\section*{Spin degeneracy in the two-channel Chalker--Coddington network}

\subsection*{Premises and conventions}

Electrons of effective mass $m^*$ move in a plane in a perpendicular field $B$. With $e>0$, the magnetic length is $\ell=\sqrt{\hbar/eB}$ and the cyclotron energy is $\hbar\omega_c=\hbar eB/m^*$. The electrons drift along equipotentials, which form the directed links of a square network, and tunnel at saddle points, which form its nodes. Each link carries two spin channels, $\sigma=\pm1$. Amplitudes are normalised so that their squared modulus is the current. The following premises hold throughout.

\begin{enumerate}
\item[P1.] The motion is projected on the lowest Landau level, whose centre lies at $E_0$ when the spin energy is left out.
\item[P2.] In coordinates centred on it, a node is either the saddle $V=U(y^2-x^2)$ with $U>0$ (type A) or the same saddle turned by $90^\circ$ (type B). Each link joins an A node to a B node.
\item[P3.] Within each channel the phases of different links are independent and uniformly distributed.
\item[P4.] The spin component along the field is conserved on links and at nodes.
\item[P5.] The infinite network with one channel has a single critical energy. Its localisation length diverges there and is finite at every other energy.
\end{enumerate}

The assumption under examination is spin degeneracy.

\begin{enumerate}
\item[S.] The Landau level has the same energy in both channels.
\end{enumerate}

Questions 1 to 3 treat one channel, Question 4 locates S in the derivation, and Questions 5 to 8 drop it.

\subsection*{Question 1. Which node transfer matrices conserve current?}

Let $a_L$ and $a_R$ be the amplitudes on the upper left and upper right links, both moving to the right. Let $b_L$ and $b_R$ be those on the lower left and lower right links, both moving to the left. The incoming amplitudes are $a_L$ and $b_R$. The transfer matrix $M$ maps $(a_L,b_L)$ to $(a_R,b_R)$, and current conservation reads
\begin{equation}
|a_L|^2-|b_L|^2=|a_R|^2-|b_R|^2,\qquad M^\dagger\tau_zM=\tau_z,
\label{eq:current}
\end{equation}
where $\tau_z=\mathrm{diag}(1,-1)$. Hence $M$ belongs to $U(1,1)$. In components,
\begin{equation}
|M_{11}|^2-|M_{21}|^2=1,\qquad |M_{22}|^2-|M_{12}|^2=1,\qquad M_{11}^*M_{12}=M_{21}^*M_{22}.
\end{equation}
The first relation allows us to write $|M_{11}|=\cosh t$ and $|M_{21}|=\sinh t$ with $t\ge0$. The modulus of the third gives $|M_{12}|/|M_{22}|=\tanh t$, and the second then gives $|M_{22}|=\cosh t$ and $|M_{12}|=\sinh t$. The phase of the third relation leaves three of the four phases free, and these are absorbed in the links. What remains is
\begin{equation}
\begin{pmatrix}a_R\\ b_R\end{pmatrix}=M(t)\begin{pmatrix}a_L\\ b_L\end{pmatrix},\qquad
M(t)=\begin{pmatrix}\cosh t&\sinh t\\ \sinh t&\cosh t\end{pmatrix}.
\label{eq:node}
\end{equation}
For a wave incident from the left, $b_R=0$. Then $b_L=-a_L\tanh t$ and $a_R=a_L/\cosh t$, so the transmission probability is
\begin{equation}
T=\frac{1}{\cosh^2t}.
\label{eq:T}
\end{equation}

\subsection*{Question 2. How does $t$ depend on the energy?}

Split the position into guiding centre and cyclotron coordinates, $x=X+\rho_x$ and $y=Y+\rho_y$, and orient the field so that $[X,Y]=i\ell^2$. In the lowest Landau level $\rho_x$ and $\rho_y$ have zero mean and equal mean squares, which cancel in $y^2-x^2$. By P1 and P2 the Hamiltonian of an A node is
\begin{equation}
H=E_0+U(Y^2-X^2).
\end{equation}
The operator $P=\hbar Y/\ell^2$ is the momentum conjugate to $X$. In terms of it,
\begin{equation}
H-E_0=\frac{P^2}{2\mu}-\frac12\mu\Omega^2X^2,\qquad \mu=\frac{\hbar^2}{2U\ell^4},\qquad \hbar\Omega=2U\ell^2.
\end{equation}
This is a parabolic barrier, for which Kemble's formula gives $T=1/[1+\exp(-2\pi(E-E_0)/\hbar\Omega)]$. Define the tunnelling energy $E_1$ and the reduced energy $\epsilon$ by
\begin{equation}
E_1=U\ell^2,\qquad \epsilon=\frac{E-E_0}{E_1}.
\end{equation}
Comparison with (\ref{eq:T}) then yields
\begin{equation}
T=\frac{1}{1+e^{-\pi\epsilon}},\qquad \sinh^2t=e^{-\pi\epsilon}.
\label{eq:saddle}
\end{equation}

\subsection*{Question 3. What fixes the critical point and pairs the exponents?}

\paragraph{Rotation.} A B node read from left to right is an A node read from top to bottom. Solving (\ref{eq:node}) for the lower amplitudes in terms of the upper ones gives
\begin{equation}
\begin{pmatrix}b_L\\ b_R\end{pmatrix}=\frac{1}{\sinh t}\begin{pmatrix}\cosh t&1\\ 1&\cosh t\end{pmatrix}\begin{pmatrix}-a_L\\ a_R\end{pmatrix}.
\end{equation}
The minus sign is a link phase. The matrix is therefore $M(t')$, with
\begin{equation}
\sinh t'=\frac{1}{\sinh t},\qquad \cosh t'=\coth t,\qquad T'=1-T.
\label{eq:dual}
\end{equation}
By (\ref{eq:saddle}), exchanging $t$ and $t'$ is the same as reversing the sign of $\epsilon$.

\paragraph{Pairing.} Roll the network into a cylinder with $2N$ links around its circumference, numbered $j$ modulo $2N$. Odd links carry current along the axis and even links against it. An A layer joins the pairs $(2k-1,2k)$ by $M(t)$, and a B layer joins the pairs $(2k,2k+1)$ by $M(t')$. Diagonal matrices of link phases stand between the layers.

Let $J$ be diagonal, with entries $+1$ on odd links and $-1$ on even links. Every factor conserves the current, so the transfer matrix $\mathcal M$ of $n$ double layers obeys $\mathcal M^\dagger J\mathcal M=J$. It follows that $\mathcal M^{-1}=J\mathcal M^\dagger J$ and
\begin{equation}
(\mathcal M^\dagger\mathcal M)^{-1}=J\,\mathcal M^\dagger\mathcal M\,J.
\label{eq:pair}
\end{equation}
Thus $\mathcal M^\dagger\mathcal M$ is similar to its inverse, and its eigenvalues $\lambda_i$ come in reciprocal pairs. The double layers are independent, identically distributed and bounded together with their inverses, so by Oseledets' theorem the Lyapunov exponents
\begin{equation}
\gamma_i=\lim_{n\to\infty}\frac{\ln\lambda_i}{2n}
\end{equation}
exist. By (\ref{eq:pair}) they come in pairs $+\gamma$ and $-\gamma$. The localisation length of the cylinder, counted in double layers, is the reciprocal of the smallest non-negative exponent. Its limit for $N\to\infty$ is the length $\xi(\epsilon)$ to which P5 refers.

\paragraph{Self-dual point.} The relabelling $j\to-j$ turns A pairs into B pairs, and $M(t)$ is unchanged when its two links are interchanged. This relabelling, together with a shift by one layer, turns the network with parameters $(t,t')$ into the network with $(t',t)$. By P3 the distribution of the phases is unchanged. Hence
\begin{equation}
\xi(-\epsilon)=\xi(\epsilon).
\label{eq:even}
\end{equation}
A divergence at $\epsilon_c$ implies another at $-\epsilon_c$. P5 allows a single one, so $\epsilon_c=0$, and
\begin{equation}
\sinh t_c=1,\qquad t_c=\ln(1+\sqrt2)=0.8814,\qquad T_c=\frac12.
\label{eq:crit}
\end{equation}

\subsection*{Question 4. Where does spin degeneracy enter?}

By P4 the node of the two-channel network is block diagonal in spin:
\begin{equation}
M_2=\begin{pmatrix}M(t_+)&0\\ 0&M(t_-)\end{pmatrix}.
\end{equation}
It conserves the current of both channels and so belongs to $U(2,2)$. The form (\ref{eq:node}), the rotation rule (\ref{eq:dual}) and the pairing (\ref{eq:pair}) hold in each block for any $t_+$ and $t_-$. None of them uses S.

By (\ref{eq:crit}), channel $\sigma$ is critical when $\sinh t_\sigma=1$. This makes two conditions on one variable, the energy. Assumption S enters when (\ref{eq:saddle}) is used with the same $\epsilon$ in both blocks. Then $t_+=t_-$ at every energy, and the two conditions coincide. With S the network has one critical energy, $E_0$, at which each channel has $T=1/2$, and every Lyapunov exponent of the one-channel network occurs twice.

\subsection*{Question 5. What is the first correction when S is dropped?}

Add a uniform Zeeman energy $-\sigma\Delta/2$, so that $\sigma=+1$ labels the lower level. Here $\Delta=g\mu_BB$, where $g$ is the magnitude of the effective $g$ factor and $\mu_B=e\hbar/2m_e$. This term commutes with the orbital Hamiltonian. Channel $\sigma$ at energy $E$ therefore behaves as the spinless network at energy $E+\sigma\Delta/2$, and (\ref{eq:saddle}) becomes
\begin{equation}
\sinh t_\sigma=e^{-\pi(\epsilon+\sigma\delta)/2},\qquad
T_\sigma=\frac12+\frac12\tanh\frac{\pi(\epsilon+\sigma\delta)}{2},
\label{eq:split}
\end{equation}
with
\begin{equation}
\delta=\frac{\Delta}{2E_1}.
\label{eq:delta}
\end{equation}
The correction is thus governed by the ratio of the spin splitting to the tunnelling energy of the saddle.

To expand about $\delta=0$ at $E=E_0$, put $f(v)=\mathrm{arsinh}(e^{-v})$. Then $f'(v)=-(1+e^{2v})^{-1/2}$, so $f'(0)=-1/\sqrt2$ and $f''(0)=1/(2\sqrt2)$. With $v=\sigma\pi\delta/2$ we obtain
\begin{equation}
t_\sigma=t_c-\sigma\frac{\pi\delta}{2\sqrt2}+\frac{\pi^2\delta^2}{16\sqrt2}+O(\delta^3).
\label{eq:tseries}
\end{equation}
The transmission at the same energy is
\begin{equation}
T_\sigma-\frac12=\frac{\sigma}{2}\tanh\frac{\pi\delta}{2}
=\sigma\left(\frac{\pi\delta}{4}-\frac{\pi^3\delta^3}{48}+O(\delta^5)\right).
\label{eq:Tseries}
\end{equation}
The first correction is linear in $\delta$ and opposite in the two channels. The poles of $\tanh(\pi\delta/2)$ nearest to the origin lie at $\delta=\pm i$, so the series in (\ref{eq:Tseries}) has radius of convergence 1.

The condition $\sinh t_\sigma=1$ is now met at $\epsilon=-\sigma\delta$. The critical energies are
\begin{equation}
E_{c,\sigma}=E_0-\sigma\frac{\Delta}{2},
\label{eq:Ec}
\end{equation}
with no terms of higher order in $\Delta$, because (\ref{eq:split}) is a rigid shift in energy. At its own critical energy each channel still has $t=t_c$ and $T=1/2$.

\subsection*{Question 6. Is the centre of the level still self-dual, and is it critical?}

Applying the rotation rule (\ref{eq:dual}) to (\ref{eq:split}) gives
\begin{equation}
\sinh t'_\sigma(\epsilon)=e^{\pi(\epsilon+\sigma\delta)/2}=\sinh t_{-\sigma}(-\epsilon).
\end{equation}
The rotation now reverses $\epsilon$ and also exchanges the spin labels. At $\epsilon=0$ it maps the pair $(t_+,t_-)$ to $(t_-,t_+)$, which is the same network with its channels renamed. The centre of the level therefore remains self-dual, in the sense that $\sinh t_+\sinh t_-=1$.

The Lyapunov spectrum of a block diagonal product is the union of the spectra of its blocks. The localisation length of the two-channel network is consequently
\begin{equation}
\xi_2(\epsilon)=\max\{\xi(\epsilon+\delta),\,\xi(\epsilon-\delta)\}.
\end{equation}
By (\ref{eq:even}) this is even in $\epsilon$, and $\xi_2(0)=\xi(\delta)$. By P5 that value is finite for every $\delta>0$. The self-dual point is no longer critical: the duality maps the two critical energies (\ref{eq:Ec}) onto each other and fixes their midpoint.

The total transmission of a node, $\mathcal T=T_++T_-$, follows from (\ref{eq:split}) and the addition theorem for the hyperbolic tangent:
\begin{equation}
\mathcal T=1+\frac{\sinh\pi\epsilon}{\cosh\pi\epsilon+\cosh\pi\delta}.
\label{eq:total}
\end{equation}
At $\epsilon=0$ it equals 1 for every $\delta$. A mean transmission of $1/2$ per channel therefore does not imply criticality. The splitting appears in the slope at the centre. Divided by its degenerate value $\pi/2$, that slope is
\begin{equation}
s=\frac{2}{\pi}\left.\frac{d\mathcal T}{d\epsilon}\right|_{\epsilon=0}
=\frac{1}{\cosh^2(\pi\delta/2)}=1-\frac{\pi^2\delta^2}{4}+O(\delta^4).
\label{eq:slope}
\end{equation}
The linear corrections cancel in the sum over spin, and the first surviving one is quadratic.

To find when a single node shows two separate steps, write $u=\cosh\pi\epsilon\ge1$ and $C=\cosh\pi\delta$. Differentiating (\ref{eq:total}) gives
\begin{equation}
\frac{d\mathcal T}{d\epsilon}=\pi\frac{1+uC}{(u+C)^2},\qquad
\frac{\partial}{\partial u}\frac{1+uC}{(u+C)^2}=\frac{C^2-2-uC}{(u+C)^3}.
\end{equation}
The last numerator decreases with $u$ and equals $(C-2)(C+1)$ at $u=1$. For $C\le2$ the slope thus has one maximum, at $\epsilon=0$. For $C>2$ it has two, at $u=(C^2-2)/C$. The threshold is
\begin{equation}
\delta_*=\frac{\mathrm{arcosh}\,2}{\pi}=0.419.
\label{eq:dstar}
\end{equation}
For $0<\delta<\delta_*$ the network has two critical energies although each node shows a single step.

\subsection*{Question 7. How do the exponents of the narrowest cylinder change?}

For $N=1$ each channel has two links, and its transfer matrix is a product of $M(t)$ and $M(t')$ in alternation, with random phases between them. Start from a vector with $|a|=|b|$. It carries no current, so by (\ref{eq:current}) the two moduli stay equal, and the norm of the vector is $\sqrt2\,|a|$ at every step.

Just before a node, write $b/a=e^{i\varphi}$. By P3 the angle $\varphi$ is uniform and independent of all earlier angles. The node multiplies $|a|$ by $|\cosh t+e^{i\varphi}\sinh t|$, and the mean logarithm of this factor is
\begin{equation}
\int_0^{2\pi}\frac{d\varphi}{2\pi}\ln|\cosh t+e^{i\varphi}\sinh t|=\ln\cosh t.
\end{equation}
To obtain this, take out the factor $\cosh t$ and expand $\ln(1+e^{i\varphi}\tanh t)$ in powers of $e^{i\varphi}\tanh t$. The series converges because $\tanh t<1$, and each term averages to zero.

By the law of large numbers the growth rate per double layer is $\ln\cosh t+\ln\cosh t'$. It is positive, so it is the upper member of the pair $\pm\gamma$. Since $\cosh t\cosh t'=(1+\sinh^2t)/\sinh t$, equation (\ref{eq:split}) gives the four exponents $\pm\gamma_+$ and $\pm\gamma_-$, with
\begin{equation}
\gamma_\sigma=\ln\left[2\cosh\frac{\pi(\epsilon+\sigma\delta)}{2}\right].
\end{equation}
The pairing of opposite signs survives, while the twofold degeneracy is lifted for $\epsilon\ne0$. The smaller positive exponent is
\begin{equation}
\gamma_{\min}(\epsilon)=\ln\left[2\cosh\frac{\pi(|\epsilon|-\delta)}{2}\right].
\end{equation}
With S it has one minimum, of value $\ln2$, at the self-dual point. Without S it has two minima of that same value, at the energies (\ref{eq:Ec}), and the self-dual point is a local maximum between them. The height of this maximum above the minima is
\begin{equation}
\gamma_{\min}(0)-\ln2=\ln\cosh\frac{\pi\delta}{2}=\frac{\pi^2\delta^2}{8}+O(\delta^4).
\label{eq:gseries}
\end{equation}
This derivation uses P1 to P4 and does not need P5.

The plot below shows $\gamma_+$ and $\gamma_-$ against $\epsilon$ for $\delta=0.791$, the value of the model in Question 8 at 1.5~T, together with the single curve that both follow under S. The splitting shifts this curve rigidly in opposite directions, so that the minima keep the value $\ln2$ and move to $\epsilon=\mp\delta$. The lower of the two shifted curves is $\gamma_{\min}$, and its local maximum is the cusp where they cross at $\epsilon=0$, a height of 0.630 above the minima.

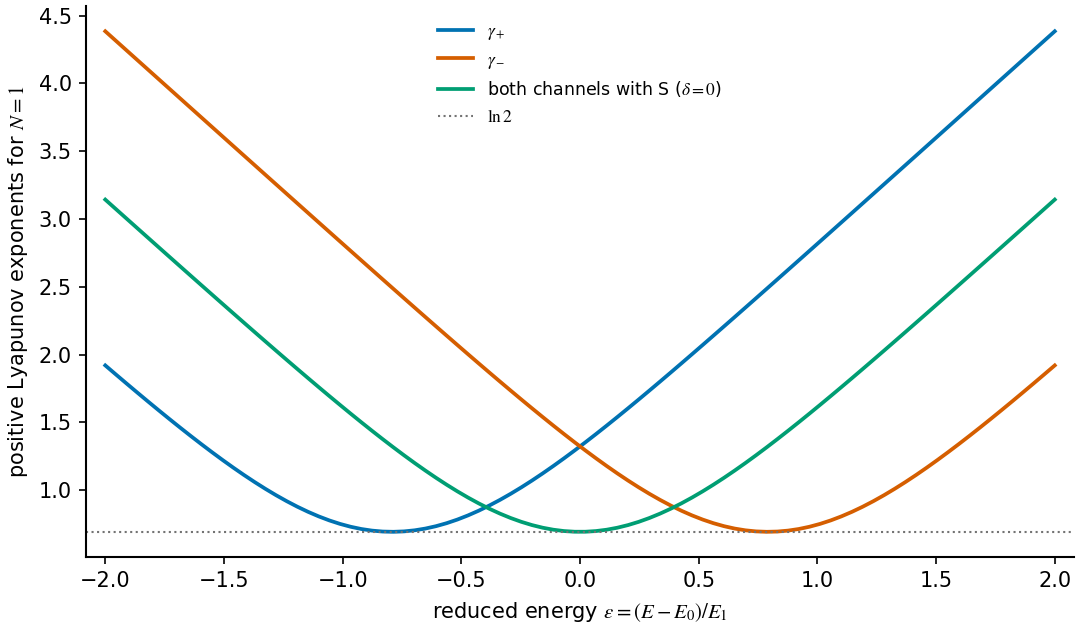

\subsection*{Question 8. How large is the correction in a model InGaAs well?}

Represent the well by a model with the assumed parameters $m^*/m_e=0.04$, $g=4$ and $U=0.0005$~meV/nm$^2$. All numbers below belong to this model under P1 to P5, and none is a measured property of InGaAs.

Since $\Delta$ is proportional to $B$ and $E_1$ to $1/B$, equation (\ref{eq:delta}) becomes
\begin{equation}
\delta=\left(\frac{B}{B_0}\right)^2,\qquad B_0=\sqrt{\frac{2U\hbar}{g\mu_Be}}.
\end{equation}
The model has $B_0=1.69$~T. The threshold (\ref{eq:dstar}) is reached at $B_0\sqrt{\delta_*}=1.09$~T. The table evaluates (\ref{eq:Tseries}), (\ref{eq:slope}) and (\ref{eq:gseries}) at $E=E_0$ for three fields. It also lists $\kappa=E_1/\hbar\omega_c$, the ratio of the tunnelling energy to the Landau level spacing, which the projection P1 treats as small.

\begin{center}
\begin{tabular}{lccc}
\hline
$B$ (T) & 1 & 1.5 & 2 \\
\hline
$\ell$ (nm) & 25.7 & 20.9 & 18.1 \\
$E_1$ (meV) & 0.329 & 0.219 & 0.165 \\
$\kappa$ & 0.114 & 0.0505 & 0.0284 \\
$\Delta$ (meV) & 0.232 & 0.347 & 0.463 \\
$\delta$ & 0.352 & 0.791 & 1.41 \\
$T_+-1/2$, first order & 0.276 & 0.622 & 1.11 \\
$T_+-1/2$, closed form & 0.251 & 0.423 & 0.488 \\
$s$, closed form & 0.748 & 0.284 & 0.0470 \\
$\gamma_{\min}(0)-\ln2$, second order & 0.153 & 0.773 & 2.44 \\
$\gamma_{\min}(0)-\ln2$, closed form & 0.145 & 0.630 & 1.53 \\
\hline
\end{tabular}
\end{center}

At 1~T the node parameters are $t_+=0.548$ and $t_-=1.32$, in place of the common value $t_c$. The terms of (\ref{eq:tseries}) up to first order give 0.491 and 1.27. The transmissions are $T_+=0.751$ and $T_-=0.249$, and the first-order term overestimates their departure from $1/2$ by 10.0 percent. Here $\delta<\delta_*$, so a node shows one step, while the critical energies of the network are 0.232~meV apart. On the narrowest cylinder the localisation length at $E_0$ is 0.827 times its degenerate value.

At 1.5~T we have $\delta>\delta_*$, and a node shows two steps. The first-order term exceeds $1/2$ and would give $T_+>1$, so the closed form is needed. At 2~T we have $\delta>1$, and the series in (\ref{eq:Tseries}) diverges. The closed form gives $T_+=0.988$ and $T_-=0.0119$, and the localisation length of the narrowest cylinder at $E_0$ is 0.312 times its degenerate value.

Lowering the field or sharpening the saddle reduces $\delta$ but raises $\kappa$, because their product depends on neither $B$ nor $U$:
\begin{equation}
\delta\,\kappa=\frac{\Delta}{2\hbar\omega_c}=\frac{g\,m^*}{4m_e}=0.0400.
\label{eq:product}
\end{equation}
Suppose that both transmissions at $E_0$ are required to lie within $\eta=0.05$ of $1/2$. By (\ref{eq:Tseries}) this demands $\delta\le(2/\pi)\,\mathrm{artanh}(2\eta)=0.0639$, and by (\ref{eq:product}) it demands $\kappa\ge0.626$. In this model, therefore, no choice of $B$ and $U$ meets that tolerance while keeping the tunnelling energy below half the Landau level spacing.